# Hexagonal warping of a $C_{3v}$ surface Dirac cone

## Premises

**Student:** I want a model for a surface state of PbBi₂Te₄. Why should the constant-energy contours of its Dirac cone be anything but circles?

**Lecturer:** A threefold axis allows terms that continuous rotational symmetry forbids. We treat a model surface defined by three premises: independent electrons, the point group $C_{3v}$ together with time reversal, and a Kramers doublet with $j_z=\pm1/2$ at the zone centre. The surface normal is $z$, and one mirror sends $x\to-x$. The wave vector is $\mathbf k=k(\cos\theta,\sin\theta)$, and $k_\pm=k_x\pm ik_y$. With Pauli matrices acting on the doublet, the rotation through $2\pi/3$, the mirror and time reversal are

$$U=e^{-i\pi\sigma_z/3},\qquad M=-i\sigma_x,\qquad \Theta=i\sigma_yK,$$

where $K$ is complex conjugation. We will derive, by two routes, the Hamiltonian

$$H=v(k_x\sigma_y-k_y\sigma_x)+\frac{\lambda}{2}(k_+^3+k_-^3)\sigma_z, \tag{1}$$

its bands, its polarisation $\langle\sigma_z\rangle$ and the energy at which its contour turns concave. The coefficient $v$ is an energy times a length, $\lambda$ is an energy times a length cubed, and we take both positive. Energies $E$ are measured from the Dirac point, and the scaled variables are

$$k_0=\sqrt{v/\lambda},\qquad E_0=vk_0,\qquad \kappa=k/k_0,\qquad \varepsilon=|E|/E_0 .$$

## First route: invariants and polar curvature

**Student:** Checking that (1) is symmetric would not convince me. I want every term that the symmetry allows.

**Lecturer:** Then start from a general Hermitian matrix,

$$H=\begin{pmatrix}d_0+d_z&f\\ f^*&d_0-d_z\end{pmatrix},$$

and expand each entry in monomials $k_+^mk_-^n$. Invariance under the rotation $R$ means $UH(\mathbf k)U^\dagger=H(R\mathbf k)$. The left side multiplies $f$ by $e^{-2\pi i/3}$ and leaves the diagonal unchanged. The right side multiplies each monomial by $e^{2\pi i(m-n)/3}$. Hence $m-n\equiv-1$ modulo 3 in $f$, and $m-n\equiv0$ in $d_0$ and $d_z$.

Time reversal requires $\Theta H(\mathbf k)\Theta^{-1}=H(-\mathbf k)$ and reverses all three Pauli matrices. So $d_0$ is even in $\mathbf k$, while $f$ and $d_z$ are odd. Through third order this leaves $1$ and $k^2$ in $d_0$, $k_-$ and $k^2k_-$ in $f$, and $k_+^3$ and $k_-^3$ in $d_z$.

**Student:** Those monomials can have complex coefficients. What excludes $k^3\sin3\theta\,\sigma_z$?

**Lecturer:** The mirror does. It sends $k_\pm\to-k_\mp$, and conjugation by $M$ sends $f\to f^*$ and $d_z\to-d_z$. For $f=Ck_-$ the condition is $-Ck_+=C^*k_+$, so $C$ is imaginary, and the same holds for the coefficient of $k^2k_-$. For $d_z=\beta k_+^3+\beta^*k_-^3$ the condition is $\beta=\beta^*$. Writing $C=-iv$ and $\beta=\lambda/2$ gives

$$H=c_0+c_2k^2+(v+v_3k^2)(k_x\sigma_y-k_y\sigma_x)+\frac{\lambda}{2}(k_+^3+k_-^3)\sigma_z, \tag{2}$$

with five real coefficients.

**Student:** That is not (1). Symmetry has left three more terms.

**Lecturer:** Our zero of energy removes $c_0$. Setting $c_2=v_3=0$ is an additional premise, which defines the minimal model (1). Both omitted terms enter the bands through $k$ alone, so through third order the angular dependence comes from $\lambda$.

Now use $k_+^3+k_-^3=2k^3\cos3\theta$. Different Pauli matrices anticommute, so $H^2$ is a multiple of the unit matrix, and

$$E=\pm\sqrt{v^2k^2+\lambda^2k^6\cos^23\theta}. \tag{3}$$

For $k\ne0$ the projector onto the band of signed energy $E$ is $P=\tfrac12(1+H/E)$. Therefore

$$\langle\sigma_z\rangle=\operatorname{Tr}(P\sigma_z)=\frac{\lambda k^3\cos3\theta}{E}. \tag{4}$$

**Student:** The axis is threefold, yet (3) is sixfold.

**Lecturer:** Time reversal makes the energy even in $\mathbf k$, and a half turn combined with a threefold rotation generates a sixfold one. The polarisation (4) is odd in $\mathbf k$ and stays threefold. It changes sign at the mirror lines $\theta=\pi/6+n\pi/3$, with $n$ an integer.

**Student:** To find where the contour first turns concave, you cannot just inspect one convenient direction.

**Lecturer:** We compute the curvature at every angle. In scaled variables the contour is $\varepsilon^2=\kappa^2+\kappa^6\cos^23\theta$. The right side increases with $\kappa$, so each ray crosses the contour once. Define

$$w=\kappa^4\cos^23\theta,\qquad s=\kappa^4\sin^23\theta,\qquad D=1+3w .$$

Then $\varepsilon^2=\kappa^2(1+w)$, and eliminating $\kappa$ gives

$$w(1+w)^2=\varepsilon^4\cos^23\theta. \tag{5}$$

With primes for derivatives along the contour with respect to $\theta$, differentiating (5) once and twice gives

$$(1+w)Dw'=-3\varepsilon^4\sin6\theta,$$

$$(1+w)Dw''+(4+6w)w'^2=-18\varepsilon^4\cos6\theta .$$

Substituting $\varepsilon^4=\kappa^4(1+w)^2$ turns these into

$$\frac{w'^2}{(1+w)^2}=\frac{36ws}{D^2},\qquad \frac{w''}{1+w}=\frac{18(s-w)}{D}-\frac{36ws(4+6w)}{D^3}.$$

A polar curve with inverse radius $u$ has curvature $(u+u'')/(1+u'^2/u^2)^{3/2}$, counted positive for a circle. Here $u=1/\kappa=\sqrt{1+w}/\varepsilon$, so the curvature has the sign of

$$\frac{u+u''}{u}=1+\frac{w''}{2(1+w)}-\frac{w'^2}{4(1+w)^2}=\frac{D^2(1-6w)+9s(1-3w-6w^2)}{D^3}. \tag{6}$$

**Student:** The term with $s$ could turn negative first.

**Lecturer:** For $0\le w\le1/6$ the factor $1-3w-6w^2$ is at least $1/3$, and $s\ge0$. The curvature is therefore positive wherever $w<1/6$. By (5), $w$ is largest at $\theta=n\pi/3$. There $s=0$, and (6) changes sign as $w$ passes through $1/6$. Inserting that value in (5) gives $\varepsilon_c^4=\tfrac16\left(\tfrac76\right)^2$, or

$$E_c=\frac{\sqrt7}{6^{3/4}}\,v\sqrt{\frac v\lambda}. \tag{7}$$

The prefactor is 0.690. The contour is convex for $|E|\le E_c$, and for $|E|>E_c$ it has concave arcs centred on the six directions $\theta=n\pi/3$.

Compare the contours below, at and above the threshold, at $|E|=2E_c/3$, $E_c$ and $4E_c/3$, in the plot of their curvature against $\theta$, multiplied by $k$ so that a circle would give 1. The lowest energy keeps a positive curvature at every angle, while at $E_c$ the curve just touches zero at $\theta=n\pi/3$. At the highest energy it dips below zero around those directions, and the peaks on the mirror lines between them grow as the corners of the contour sharpen.

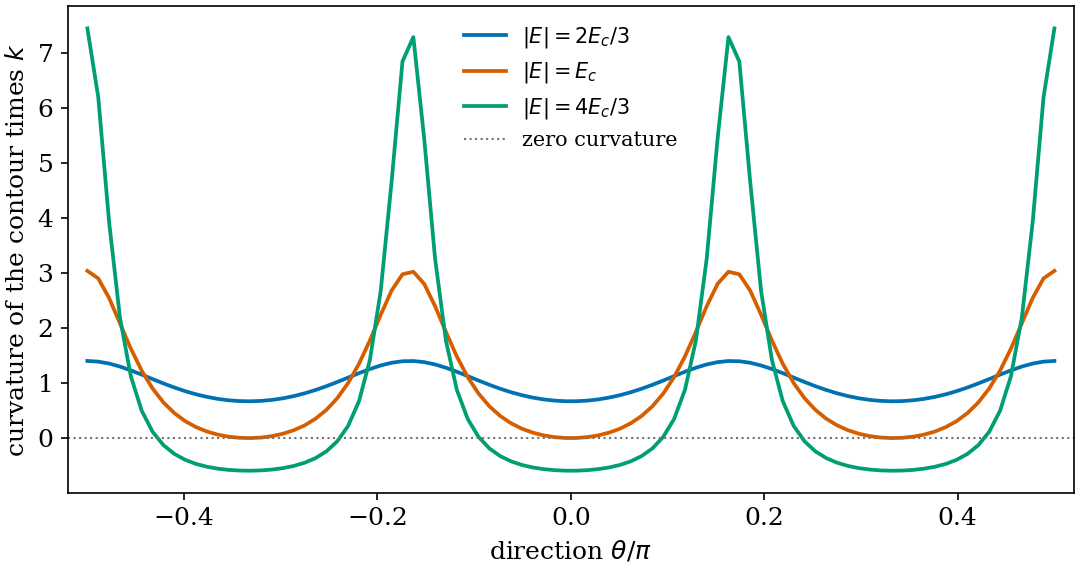

## Second route: hopping and the Hessian

**Student:** So far $v$ and $\lambda$ are names for allowed coefficients. Can you produce them without listing invariants?

**Lecturer:** Take a triangular lattice of spacing $a$ with one orbital per site, invariant under $C_{3v}$ and carrying spin $1/2$. Let electrons hop to the six nearest neighbours $\pm\boldsymbol\delta_j$, where $\boldsymbol\delta_j=a(\cos\varphi_j,\sin\varphi_j)$ and $\varphi_j=2\pi j/3$ for $j=0,1,2$. The Bloch Hamiltonian is

$$H(\mathbf k)=\sum_{\boldsymbol\delta}T(\boldsymbol\delta)\,e^{i\mathbf k\cdot\boldsymbol\delta},\qquad T(-\boldsymbol\delta)=T(\boldsymbol\delta)^\dagger .$$

Time reversal leaves each bond in place, so $\Theta T\Theta^{-1}=T$. This forces $T=t-i\,\mathbf b\cdot\boldsymbol\sigma$ with real $t$ and $\mathbf b$. The mirror reverses the bond $\boldsymbol\delta_0$, so $\sigma_xT(\boldsymbol\delta_0)\sigma_x=T(\boldsymbol\delta_0)^\dagger$, which removes the $x$ component of $\mathbf b$ on that bond. Write the remaining vector as $(0,A,-B)$ and choose $A,B>0$. Rotating it onto the other bonds and adding opposite pairs gives

$$H=2\sum_{j=0}^2\Big\{t\cos(kap_j)+\big[A(\sigma_y\cos\varphi_j-\sigma_x\sin\varphi_j)-B\sigma_z\big]\sin(kap_j)\Big\}, \tag{8}$$

where $p_j=\cos(\theta-\varphi_j)$.

**Student:** Each sine starts at first order, so your $\sigma_z$ term looks linear in $k$.

**Lecturer:** The three bond vectors add to zero, and the linear term cancels. The identities $\cos^2\chi=\tfrac12(1+\cos2\chi)$ and $\cos^3\chi=\tfrac14(3\cos\chi+\cos3\chi)$ give the sums we need:

$$\sum_jp_j=0,\qquad\sum_jp_j^2=\frac32,\qquad\sum_jp_j^3=\frac34\cos3\theta,$$

$$\sum_jp_je^{i\varphi_j}=\frac32e^{i\theta},\qquad\sum_jp_j^3e^{i\varphi_j}=\frac98e^{i\theta}.$$

Expanding (8) through third order then yields

$$H=6t-\frac32ta^2k^2+3Aa\left(1-\frac{a^2k^2}{8}\right)(k_x\sigma_y-k_y\sigma_x)+\frac{Ba^3}{4}k^3\cos3\theta\,\sigma_z .$$

We read off $v=3Aa$ and $\lambda=Ba^3/4$.

**Student:** You can set $t=0$, but the correction $a^2k^2/8$ is tied to $v$. You cannot switch it off.

**Lecturer:** A limit removes it. Put $t=0$ and $\eta=k_0a=\sqrt{12A/B}$. Then (8) reads

$$\frac{H}{E_0}=\frac{2}{3\eta}\sum_j\left[\sigma_y\cos\varphi_j-\sigma_x\sin\varphi_j-\frac{12}{\eta^2}\sigma_z\right]\sin(\eta\kappa p_j). \tag{9}$$

At fixed $\kappa$, the cubic in-plane term and the fifth-order $\sigma_z$ term are both proportional to $\eta^2$, and later terms carry higher powers. As $\eta\to0$, what remains is

$$\frac{H}{E_0}=\kappa(\sigma_y\cos\theta-\sigma_x\sin\theta)+\kappa^3\cos3\theta\,\sigma_z,$$

which is (1). To obtain the bands and the polarisation together, add a probe term $h\sigma_z$. The secular equation is

$$\det(H+h\sigma_z-E)=E^2-v^2k^2-(\lambda k^3\cos3\theta+h)^2=0 .$$

At $h=0$ its roots are (3). For $k\neq0$ they are nondegenerate, so the Hellmann–Feynman theorem gives $\langle\sigma_z\rangle=\partial E/\partial h$ at $h=0$. Differentiating the secular equation gives $E\,\partial E/\partial h=\lambda k^3\cos3\theta$ there, which is (4).

**Student:** If you now borrow (6), the two derivations are no longer independent.

**Lecturer:** We use an inequality instead. With $X=k_x/k_0$ and $Y=k_y/k_0$, the contour is the level curve $F=\varepsilon^2$ of

$$F=X^2+Y^2+g^2,\qquad g=\operatorname{Re}(X+iY)^3=X^3-3XY^2 .$$

The radial derivative of $F$ is positive away from the origin. The curvature of a level curve is then the second derivative of $F$ along its straight tangent, divided by $|\nabla F|$. Along any unit vector $\mathbf e$ at angle $\psi$ to the $X$ axis,

$$\partial_{\mathbf e}^2g=6\operatorname{Re}\big[(X+iY)e^{2i\psi}\big],$$

whose magnitude is at most $6\kappa$. Hence

$$\tfrac12\partial_{\mathbf e}^2F=1+(\partial_{\mathbf e}g)^2+g\,\partial_{\mathbf e}^2g\ \ge\ 1-6\kappa|g| .$$

A point of zero or negative curvature must have $\kappa|g|\ge1/6$. Since $|g|\le\kappa^3$, it must also have $\kappa^4\ge1/6$. Its energy obeys

$$\varepsilon^2=\kappa^2+g^2\ \ge\ \kappa^2+\frac{1}{36\kappa^2}\ \ge\ \frac{7}{6^{3/2}},$$

because the middle expression increases with $\kappa$ for $\kappa^4\ge1/6$.

**Student:** That is a lower bound on the threshold. You still have to reach it.

**Lecturer:** Near the $X$ axis,

$$F=X^2+X^6+(1-6X^4)Y^2+9X^2Y^4 .$$

On that axis the tangent points along $Y$, so the curvature has the sign of $1-6X^4$. It is negative for $X^4>1/6$, that is, for $\varepsilon^2=X^2+X^6>7/6^{3/2}$. The bound is reached, and we recover (7).

**Student:** What does the threshold amount to in ordinary units?

**Lecturer:** Assume the model parameters $v=$ 0.3 eV nm and $\lambda=$ 0.2 eV nm³. Then $k_0=$ 1.22 nm⁻¹, $E_0=$ 0.367 eV and $E_c=$ 0.254 eV. The concave arcs are born at $k=6^{-1/4}k_0=$ 0.783 nm⁻¹. These values belong to the model and are not data for PbBi₂Te₄. At those six points (4) gives $|\langle\sigma_z\rangle|=1/\sqrt7=$ 0.378, whatever the values of $v$ and $\lambda$.

## What each route assumes

**Student:** Both routes use $U$, $M$ and $\Theta$. Where do their premises differ?

**Lecturer:** The first assumes an isolated doublet whose effective Hamiltonian has a Taylor series at $\mathbf k=0$. It stops at third order, sets $c_2=v_3=0$ and takes $v$ and $\lambda$ to be nonzero. It needs no lattice or orbital model, and it proves that (2) is complete to that order, but it leaves the coefficients undetermined.

The choice $j_z=\pm1/2$ is essential to it. For a doublet with $j_z=\pm3/2$ the rotation matrix would be minus the unit matrix. Every entry would then need $m-n\equiv0$ modulo 3, which excludes a term linear in $k$.

**Student:** And is $\sigma_z$ the electron's spin?

**Lecturer:** In the first route it labels the two partners of the doublet. The physical spin component $S_z$, restricted to the zone-centre doublet, commutes with $U$ and is odd under $\Theta$. It is therefore a real multiple of $\sigma_z$, with a factor that symmetry leaves open. In the second route the orbital is invariant by assumption, and $S_z=\hbar\sigma_z/2$.

The second route further assumes a triangular lattice, nearest-neighbour hopping, $t=0$ and $\eta\to0$. It expresses $v$ and $\lambda$ through hopping amplitudes, but it does not prove that the list of terms is complete. Its conclusions concern the contour around $\mathbf k=0$, since (8) has further band crossings at the midpoints of the zone edges, where all three sines vanish.

**Student:** Then the prefactor in (7) is not a consequence of symmetry alone.

**Lecturer:** It requires the minimal model, as (9) shows at finite $\eta$. Keep the sines, let $F$ be the squared eigenvalue of (9), and solve $\partial_Y^2F(X,0)=0$ numerically. For an assumed $\eta=$ 0.5 the curvature on the axis changes sign at $X=$ 0.633 and $\varepsilon=$ 0.673, below the value 0.690 of the minimal model, although the symmetry is the same. Symmetry fixes the form (2), and the bands (3), the polarisation (4) and the threshold (7) follow once the Hamiltonian is reduced to (1).